\section*{Addition energies of a silicon dot with spin and valley}

A quantum dot under the gate of a silicon MOS structure takes up electrons one at a time as its gate voltage rises. The gate-voltage distance between two successive electrons measures an energy, the addition energy. For the first five electrons this text derives the four addition energies
\begin{equation}
A_1=E_C,\quad A_2=E_C+E_v,\quad A_3=E_C,\quad A_4=E_C+D-E_v ,
\label{eq:result}
\end{equation}
where $E_C$ is the charging energy, $E_v$ the valley splitting and $D$ the orbital spacing, with $0<E_v<D$. The derivation then shows how the vertical electric field moves the sequence, and how the three energies follow from five measured gate voltages.

\subsection*{Premises and conventions}

The elementary charge is $e>0$, so an electron carries $-e$. The number of electrons on the dot is $N$. The model rests on six premises.

\begin{enumerate}
\item The dot couples to its electrodes through constant capacitances $C_i$, with sum $C=\sum_i C_i$. The charging energy is defined as $E_C=e^2/C$.
\item All interaction between electrons is contained in $C$. The single-particle energies do not depend on $N$. Together with the first premise this is the constant-interaction model.
\item Each orbital holds two valley states, and each valley state holds two spin states. There is no magnetic field and no spin-orbit coupling, so the two spin states have equal energy.
\item The lowest orbital has valley splitting $E_v$. The lowest level of any other orbital lies at least $D$ above the lowest level of the ground orbital, and one orbital has its lowest level at $D$. The ordering is $0<E_v<D$.
\item Source and drain are grounded, and their Fermi level is the zero of energy. The temperature is zero and the bias is vanishingly small.
\item The vertical field $F$ set by the electrodes is constant while electrons are added. It may be changed between one gate sweep and the next. $E_C$ and $D$ do not depend on $F$.
\end{enumerate}

The addition energy is the difference of two successive chemical potentials of the dot,
\begin{equation}
A_N=\mu(N+1)-\mu(N),\qquad \mu(N)=U(N)-U(N-1),
\label{eq:defA}
\end{equation}
where $U(N)$ is the lowest energy of the dot with $N$ electrons. Thus $A_1$ separates electrons 1 and 2, and $A_4$ separates electrons 4 and 5.

\subsection*{Step 1: the electrostatic energy}

Let $q$ be the mobile charge on the dot, $V_i$ the electrode voltages, and $Q_b$ a constant that represents fixed charges in the surroundings. The capacitors impose $q+Q_b=\sum_i C_i(\varphi-V_i)$ on the dot potential $\varphi$. Solving for $\varphi$ gives
\begin{equation}
\varphi(q)=\frac{q+Q_g}{C},\qquad Q_g=Q_b+\sum_i C_iV_i .
\label{eq:phi}
\end{equation}
Moving a charge $dq$ from the grounded reservoir to the dot takes the work $\varphi\,dq$, while the voltage sources hold every $V_i$. The work for $N$ electrons is therefore
\begin{equation}
W(N)=\int_0^{-eN}\frac{q+Q_g}{C}\,dq
=\frac{e^2N^2}{2C}-\frac{eNQ_g}{C}.
\label{eq:W}
\end{equation}
The first term is quadratic in $N$ because each electron is repelled by those already present. The second is linear in $N$ and carries the electrode voltages. The step from $N-1$ to $N$ costs
\begin{equation}
W(N)-W(N-1)=E_C\left(N-\tfrac12\right)-\frac{eQ_g}{C},
\label{eq:dW}
\end{equation}
since $N^2-(N-1)^2=2N-1$. Two successive steps differ by $E_C$, whatever the value of $N$.

\subsection*{Step 2: the single-particle levels}

The two valley states of the ground orbital have equal energy until the interface couples them. Let the coupling be a complex number $v$. Measured from the common energy, the valley Hamiltonian is
\begin{equation}
H_v=\begin{pmatrix}0&v\\ v^*&0\end{pmatrix},\qquad
\det(H_v-\lambda)=\lambda^2-|v|^2=0 .
\label{eq:Hv}
\end{equation}
Its eigenvalues are $\lambda=\pm|v|$, so
\begin{equation}
E_v=2|v| .
\label{eq:Ev}
\end{equation}
The phase of $v$ changes the eigenstates but leaves the splitting as it is.

Now place the zero of the single-particle energy at the lower valley level of the ground orbital. This choice shifts every $\mu(N)$ by the same constant, which is written $\mu_0$ below and cancels from $A_N$. By the third and fourth premises the levels are
\begin{center}
\begin{tabular}{lll}
\hline
Level & Energy & Number of states\\
\hline
ground orbital, lower valley & $0$ & 2 (spin)\\
ground orbital, upper valley & $E_v$ & 2 (spin)\\
next orbital, lowest level & $D$ & at least 2 (spin)\\
\hline
\end{tabular}
\end{center}
All remaining states lie at $D$ or higher. The valley splitting of the next orbital may differ from $E_v$: it affects the levels above the one at $D$, and $D$ itself is defined to the lowest level of that orbital. If both orbitals have the same $v$, then both are lowered by the same $|v|$, and $D$ equals the spacing that the orbitals have without valley coupling.

Number the single-particle states in ascending order of energy, each spin state counted separately, and call their energies $\varepsilon_1\le\varepsilon_2\le\dots$ Because $0<E_v<D$, the first five are
\begin{equation}
\varepsilon_1=\varepsilon_2=0,\qquad
\varepsilon_3=\varepsilon_4=E_v,\qquad
\varepsilon_5=D .
\label{eq:levels}
\end{equation}

\subsection*{Step 3: filling the levels}

By the Pauli principle each single-particle state holds at most one electron. Consider an arrangement of $N$ electrons in which a state $j$ is empty while a state $k$ with $\varepsilon_k>\varepsilon_j$ is occupied. Moving the electron from $k$ to $j$ changes the energy by $\varepsilon_j-\varepsilon_k<0$. The electrostatic energy stays the same, since it depends on $N$ alone. Such an arrangement is therefore not the ground state. In the ground state no empty state lies below an occupied one, and the single-particle energy is the sum of the $N$ lowest values. Hence
\begin{equation}
U(N)=W(N)+\sum_{k=1}^{N}\varepsilon_k+N\mu_0 .
\label{eq:U}
\end{equation}
Subtracting $U(N-1)$ leaves one term of the sum. With \eqref{eq:dW},
\begin{equation}
\mu(N)=E_C\left(N-\tfrac12\right)-\frac{eQ_g}{C}+\varepsilon_N+\mu_0 .
\label{eq:mu}
\end{equation}

\subsection*{Step 4: the addition energies}

Insert \eqref{eq:mu} in the definition \eqref{eq:defA}. The terms with $Q_g$ and $\mu_0$ cancel, and
\begin{equation}
A_N=E_C+\varepsilon_{N+1}-\varepsilon_N .
\label{eq:A}
\end{equation}
This is the central relation: an addition energy is the charging energy plus the step between two neighbouring entries of the ordered list of states. With \eqref{eq:levels} the four cases are as follows.

\begin{itemize}
\item Electron 2 joins electron 1 in the lower valley level with opposite spin. The step is $0-0$, so $A_1=E_C$.
\item Electron 3 finds the lower valley level full and enters the upper one. The step is $E_v-0$, so $A_2=E_C+E_v$.
\item Electron 4 completes the upper valley level. The step is $E_v-E_v$, so $A_3=E_C$.
\item Electron 5 finds the ground orbital full and enters the next orbital. The step starts from $E_v$, where electron 4 sits, and ends at $D$, so $A_4=E_C+D-E_v$.
\end{itemize}

This proves \eqref{eq:result}. The valley splitting enters $A_4$ with a minus sign because the upper valley level has already climbed by $E_v$ towards the next orbital. Adding the four energies gives
\begin{equation}
A_1+A_2+A_3+A_4=4E_C+D ,
\label{eq:sum}
\end{equation}
from which $E_v$ has dropped out.

The ordering $E_v<D$ was used in \eqref{eq:levels}. Without it, the third state on the list has the energy $\min(E_v,D)$, and \eqref{eq:A} gives $A_2=E_C+\min(E_v,D)$. Once $E_v$ exceeds $D$, the second addition energy thus measures the orbital spacing.

\subsection*{Step 5: from energies to gate voltages}

At zero temperature the dot takes the electron number that minimises $U(N)$, since the Fermi level of the reservoir is zero. Adding the $N$th electron changes $U$ by $\mu(N)$. By \eqref{eq:A} and the ascending order of the $\varepsilon_k$, $\mu(N+1)-\mu(N)\ge E_C>0$, so $\mu(N)$ rises with $N$. The dot therefore fills up to the last electron with $\mu(N)<0$. The $N$th electron enters where
\begin{equation}
\mu(N)=0 .
\label{eq:peak}
\end{equation}
There $U(N)=U(N-1)$, so one electron can pass on and off the dot without a cost in energy. This point is called peak $N$.

The sweep has to keep the vertical field constant. Let a top gate at voltage $V_T$ and a back gate at voltage $V_B$ set the field that presses the electrons against the oxide,
\begin{equation}
F=F_0+\beta_TV_T-\beta_BV_B,\qquad \beta_T,\beta_B>0 .
\label{eq:F}
\end{equation}
A positive top-gate voltage pulls electrons towards the oxide, and a positive back-gate voltage pulls them away, hence the signs. The field stays constant if the changes of the two voltages obey
\begin{equation}
dV_B=r\,dV_T,\qquad r=\frac{\beta_T}{\beta_B}.
\label{eq:r}
\end{equation}
Both gates move in the same direction. By \eqref{eq:phi} the electrostatic term in \eqref{eq:mu} then changes by
\begin{equation}
-\frac{e\,dQ_g}{C}=-e\,(\alpha_T\,dV_T+\alpha_B\,dV_B)=-e\alpha\,dV_T,
\qquad \alpha=\alpha_T+r\alpha_B ,
\label{eq:alpha}
\end{equation}
with $\alpha_T=C_T/C$ and $\alpha_B=C_B/C$. The number $\alpha$ is the lever arm along the line of constant field.

Let $V_N$ be the top-gate voltage of peak $N$. Between peaks $N$ and $N+1$ the electrostatic term has to fall by the amount $A_N$, so that \eqref{eq:peak} holds at both. Therefore
\begin{equation}
V_{N+1}-V_N=\frac{A_N}{e\alpha}.
\label{eq:dV}
\end{equation}
With \eqref{eq:sum}, the distance from the first peak to the fifth is $V_5-V_1=(4E_C+D)/(e\alpha)$, the same for every field that satisfies the premises.

\subsection*{Step 6: reading the sequence backwards}

Five peaks give four addition energies, and the model has three unknown energies. The system \eqref{eq:result} is inverted by
\begin{align}
E_C&=\tfrac12(A_1+A_3), \label{eq:invC}\\
E_v&=A_2-\tfrac12(A_1+A_3), \label{eq:invV}\\
D&=A_2+A_4-A_1-A_3 . \label{eq:invD}
\end{align}
Substituting \eqref{eq:result} confirms each line; in the last, $E_v$ cancels between $A_2$ and $A_4$. The surplus equation is $A_1=A_3$, a test of the constant-interaction premise on the measured data.

The ratio $E_v/E_C$ needs no lever arm. With $S_N=V_{N+1}-V_N$, dividing \eqref{eq:invV} by \eqref{eq:invC} gives
\begin{equation}
\frac{E_v}{E_C}=\frac{2S_2}{S_1+S_3}-1 ,
\label{eq:ratio}
\end{equation}
because the common factor $e\alpha$ cancels.

The reading error follows in the same way. Suppose that the five peak positions have independent errors with equal standard deviation $s$, and that $\alpha$ is known. Neighbouring spacings share a peak, so their errors are correlated, and the formulas have to be written in the peak positions first:
\begin{align}
E_v&=\frac{e\alpha}{2}\,(V_1-3V_2+3V_3-V_4), \label{eq:EvV}\\
D&=e\alpha\,(V_1-2V_2+2V_3-2V_4+V_5). \label{eq:DV}
\end{align}
The variance of a sum of independent terms is the sum of the squared coefficients times $s^2$. The squares add up to $(1+9+9+1)/4=5$ in the first case and to $1+4+4+4+1=14$ in the second. Thus
\begin{equation}
\sigma(E_v)=\sqrt5\,e\alpha s,\qquad \sigma(D)=\sqrt{14}\,e\alpha s .
\label{eq:err}
\end{equation}
The shorter estimate $E_v=A_2-A_1=e\alpha(V_1-2V_2+V_3)$ has squared coefficients that add up to 6. Averaging over $A_1$ and $A_3$ therefore reduces the error.

\subsection*{Step 7: tuning by the vertical field}

A stronger vertical field presses the electron against the interface and changes the valley coupling $v$. As a model of this dependence, take
\begin{equation}
E_v(F)=e\ell F ,
\label{eq:lin}
\end{equation}
where the length $\ell>0$ is a constant. Inserting it in \eqref{eq:result} and differentiating at constant $E_C$ and $D$ gives
\begin{equation}
\frac{dA_1}{dF}=\frac{dA_3}{dF}=0,\qquad
\frac{dA_2}{dF}=e\ell,\qquad
\frac{dA_4}{dF}=-e\ell .
\label{eq:slopes}
\end{equation}
The second and the fourth addition energy move by equal amounts in opposite directions. This opposite motion identifies the valley splitting: in the model, a change of $D$ would move $A_4$ alone, and a change of $E_C$ would move all four together.

The two moving energies meet where $E_C+E_v=E_C+D-E_v$, that is, at $E_v=D/2$. The corresponding field is
\begin{equation}
F_\times=\frac{D}{2e\ell}.
\label{eq:cross}
\end{equation}
Below $F_\times$ the largest addition energy is $A_4$. Above it, and up to the limit $F=2F_\times$ where $E_v$ reaches $D$, the largest is $A_2$.

\subsection*{Numerical illustration: a MOS dot at two vertical fields}

Consider a model MOS dot with an assumed total capacitance of 1.6 × 10⁻¹⁷ F, an assumed orbital spacing $D=$ 2 meV and an assumed valley length $\ell=$ 0.02 nm. The assumed lever arms are $\alpha_T=$ 0.2 and $\alpha_B=$ 0.02, and the assumed ratio of the gate voltage changes at constant field is $r=$ 5. All results below belong to this model.

The charging energy is $E_C=e^2/C=$ 10.01 meV, and \eqref{eq:alpha} gives $\alpha=$ 0.30. The dot is swept twice, at vertical fields of 15 mV/nm and 30 mV/nm. By \eqref{eq:lin} the valley splittings are 0.30 meV and 0.60 meV. Both are below $D$, as the premises require. Equations \eqref{eq:result} and \eqref{eq:dV} then give the following sequence, with energies in meV and top-gate spacings $S_N$ in mV.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{lower field} & \multicolumn{2}{c}{higher field}\\
Electrons & $A_N$ & $S_N$ & $A_N$ & $S_N$\\
\hline
1 to 2 & 10.01 & 33.38 & 10.01 & 33.38\\
2 to 3 & 10.31 & 34.38 & 10.61 & 35.38\\
3 to 4 & 10.01 & 33.38 & 10.01 & 33.38\\
4 to 5 & 11.71 & 39.05 & 11.41 & 38.05\\
\hline
\end{tabular}
\end{center}

From the lower to the higher field, the spacing between electrons 2 and 3 grows by 1.00 mV and the spacing between electrons 4 and 5 shrinks by the same amount. The other two spacings stay fixed. The distance from the first peak to the fifth is 140.2 mV of top-gate voltage at both fields, and the back gate has to follow by 701 mV to hold the field constant.

If each peak position is read with a given standard deviation of 0.1 mV, \eqref{eq:err} yields $\sigma(E_v)=$ 0.067 meV and $\sigma(D)=$ 0.112 meV. The first is smaller than the change of $E_v$ between the two sweeps, which is 0.30 meV. The second and fourth addition energies would meet at $F_\times=$ 50.0 mV/nm. Both sweeps lie below this field, so in both the largest gap in the sequence is the one before electron 5.

Which addition energy is the largest at a given vertical field? The plot shows all four against $F$, with $E_C=$ 10.01 meV, $D=$ 2 meV and $\ell=$ 0.02 nm held fixed, and marks the fields of the two sweeps. $A_4$ is the largest up to $F_\times$ and $A_2$ beyond it, while $A_1$ and $A_3$ stay at $E_C$ throughout.

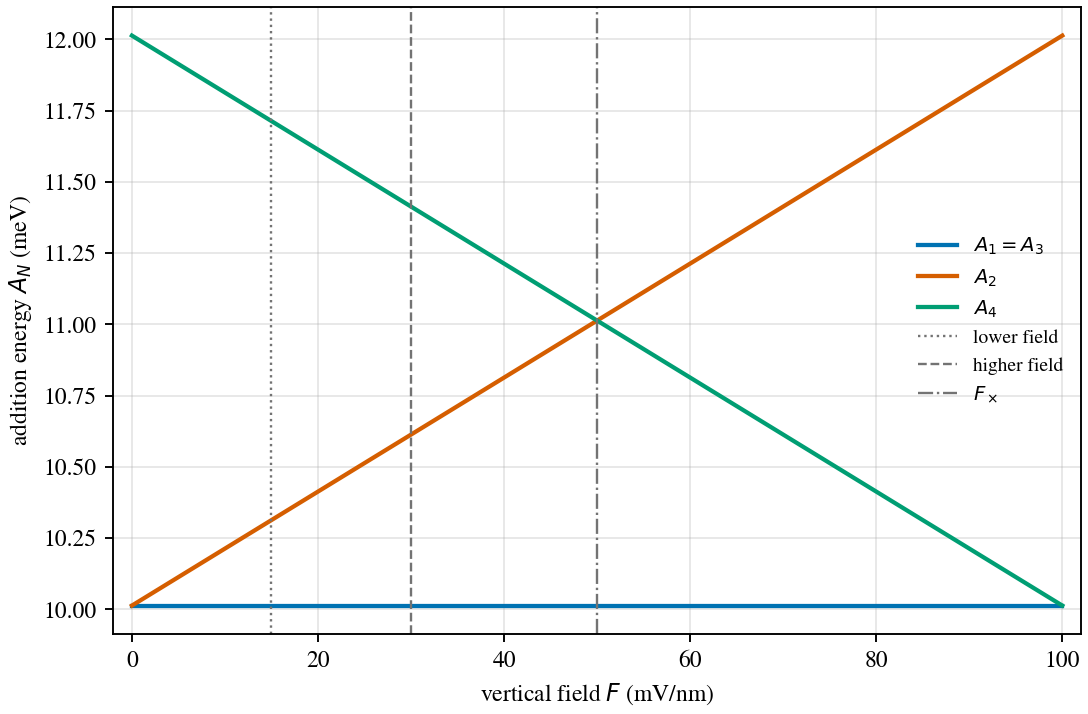

